Question: How much alumina powder does a cooling ALD exhaust pipe collect by thermophoresis?

I have a hot exhaust line carrying alumina particles, and its wall is colder than the gas. Does a longer pipe keep collecting powder in proportion to its length, or does the loss saturate? How do flow, wall temperature and heat transfer enter, and where does one regime give way to the next?

Answer:

The loss saturates. If the gas cools from T₁ to T₂, the surviving particle fraction is

S = (T₂/T₁)^β, with β = K Pr.

K is the thermophoretic coefficient and Pr = μc/k the Prandtl number (viscosity μ, specific heat c, thermal conductivity k). Temperatures are absolute. At given T₁, T₂ and β, neither the pipe length nor the heat-transfer coefficient matters; both act through T₂.

WHERE IT COMES FROM

Take a well-mixed core and a thin, stagnant gas film on the wall. Heat leaves the gas by conduction through this film. Particles cross it by thermophoresis alone and stick. None form or re-enter the gas, and their heat capacity is neglected. K and Pr are constant.

The drift speed towards the colder side is v = K(μ/ρ)|∇T|/T, where ρ is the gas density. With heat flux q = k|∇T|, the drift carries a particle flux

J = wρv = wK Pr q/(cT),

where w is the particle content per mass of gas. In the steady film J and q are uniform, so w/T is uniform for constant c. The flux can therefore be evaluated at the core edge, with the core values of w and T.

Let ṁ be the gas mass flow and A the wall area passed. The two balances are

ṁc dT = −q dA
ṁ dw = −J dA = −wβ(q/c) dA/T.

Dividing them gives dw/w = β dT/T, which integrates to the result. This holds while the gas cools. Where the wall is hotter than the gas, the drift points away from it and S stays constant, so reheating does not restore lost powder.

DIMENSIONAL ANALYSIS

The inputs are T₁, wall temperature Tw, ṁ, c, h, A, μ, k and K, where q = h(T − Tw). Nine quantities in four dimensions (mass, length, time, temperature) leave five groups:

θ = Tw/T₁, N = hA/(ṁc), Pr, K, and ṁ/(μ√A).

The balances remove the last group and merge K and Pr into β. For constant h, c and Tw, with Tw < T₁,

T₂/T₁ = θ + (1 − θ)e^(−N)
S = [θ + (1 − θ)e^(−N)]^β.

For a round pipe of diameter D, A = πDL, so N = L/ℓ with the cooling length ℓ = ṁc/(πhD).

SMALL AND LARGE N: PIPE LENGTH AND FLOW

Short pipe, N → 0. Expanding S to second order gives

1 − S = β(1 − θ)N {1 − [θ + β(1 − θ)]N/2 + …}.

The loss starts out proportional to length.

Long pipe, N → ∞. Expanding in e^(−N) gives

S = θ^β {1 + β[(1 − θ)/θ]e^(−N) + …}.

The loss approaches the ceiling 1 − θ^β.

Crossover. In ln S, the short-pipe line −β(1 − θ)N meets the plateau β ln θ at

N× = ln(1/θ)/(1 − θ).

Half of the final logarithmic loss is reached when T₂ = √(T₁Tw), which gives

N½ = ln(1 + 1/√θ).

Neither crossover depends on β.

Flow. If h ∝ ṁ^p at fixed geometry, c and temperatures, then N ∝ ṁ^(p−1). The short-pipe loss fraction scales the same way. At fixed inlet powder content per kilogram of gas, the powder deposited per unit time in a short pipe scales as ṁ^p.

WALL TEMPERATURE: θ NEAR 1 AND θ NEAR 0

Warm wall. Let ε = (T₁ − T₂)/T₁ = (1 − θ)(1 − e^(−N)). For small ε at fixed β,

1 − S = βε[1 + (1 − β)ε/2 + …].

As θ → 1, N× → 1 and N½ → ln 2.

Very cold wall. For θ → 0 at fixed N,

S = e^(−βN)[1 + βθ(e^N − 1) + …].

This exponential decay lasts until θe^N is of order 1, so its end moves out as ln(1/θ). It is a mathematical limit of the constant-property model.

SMALL AND LARGE β

Write Λ = ln(T₁/T₂), so that S = e^(−βΛ). For small βΛ,

1 − S = βΛ(1 − βΛ/2 + …).

For large βΛ, the loss is complete except for the remainder e^(−βΛ). The crossover is β× = 1/Λ. If β ≤ 1, then S ≥ T₂/T₁, so the lost fraction cannot exceed the fractional temperature drop ε.

NUMBERS FOR THE ALUMINA LINE

Take gas entering at 473 K, a wall at 313 K, a pipe 40 mm wide and 3 m long, and a gas flow of 3 g/s. The model uses assumed values c = 1050 J/(kg K), h = 20 W/(m² K), K = 0.55 and Pr = 0.7. The alumina enters through the assumed K, so the results below belong to this model.

β = 0.385
θ = 0.662
ℓ = 1.25 m
N = 2.39
T₂ = 328 K
Surviving fraction S = 0.868
Loss = 13.2 %
Ceiling for an endless pipe = 14.7 %

The tangent crossover lies at L× = 1.53 m and the half-loss point at L½ = 1.00 m. The pipe is longer than both. Its β lies below β× = 2.72, on the weak-loss side.

Where does this pipe stop collecting powder in proportion to its length? The plot shows the logarithmic loss −ln S against L, with gas entering at 473 K, the wall at 313 K, a flow of 3 g/s and D, c, h and β fixed as above; the second curve follows the short-pipe line up to L× and the plateau from there on. The full formula has already bent below the line at L½, where it reaches half its final height, and beyond L× it flattens towards the plateau.

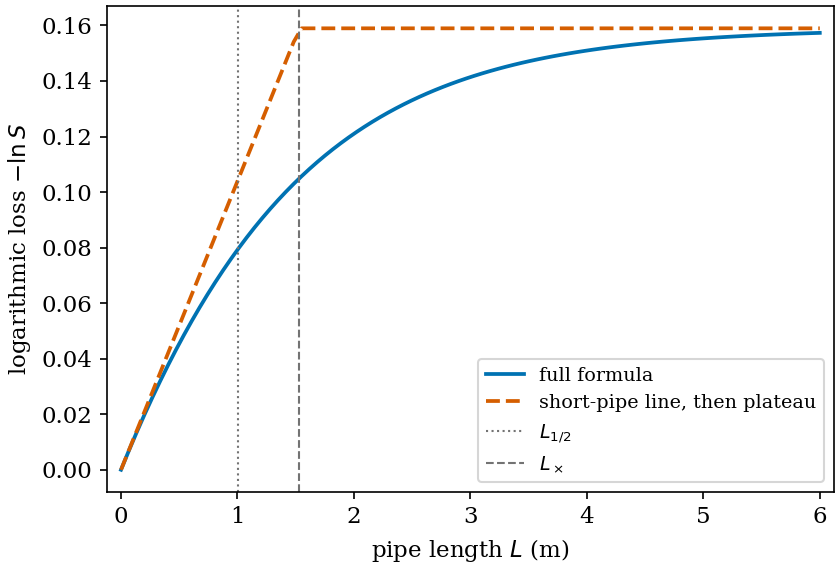

The expansions can be checked at two other lengths:

L = 0.2 m: full formula 1.951 %, leading term 2.078 %, with correction 1.947 %.
L = 6 m: full formula 14.56 %, ceiling 14.70 %, with correction 14.56 %.

In both cases the correction brings the estimate closer to the full formula.

Now warm the wall to 423 K, keeping h and the flow fixed. The loss in the 3 m pipe falls to 3.81 %. The leading small-ε term gives 3.70 %, and the corrected one 3.81 %.

WHERE THE POWDER SITS

If a powder mass M enters in total, the deposit per wall area at a point with core temperature T is

m = Mβ(T/T₁)^β (1 − Tw/T)/(πDℓ).

Both temperature factors fall as the gas cools, so the deposit is heaviest at the inlet. For M = 100 g, the model gives 82.7 g/m² at the inlet and 9.46 g/m² at the outlet. The whole pipe collects 13.2 g.

Extending this pipe therefore adds little: even an endless extension would raise the collected mass only to 14.7 g. Warming the wall lowers the ceiling itself.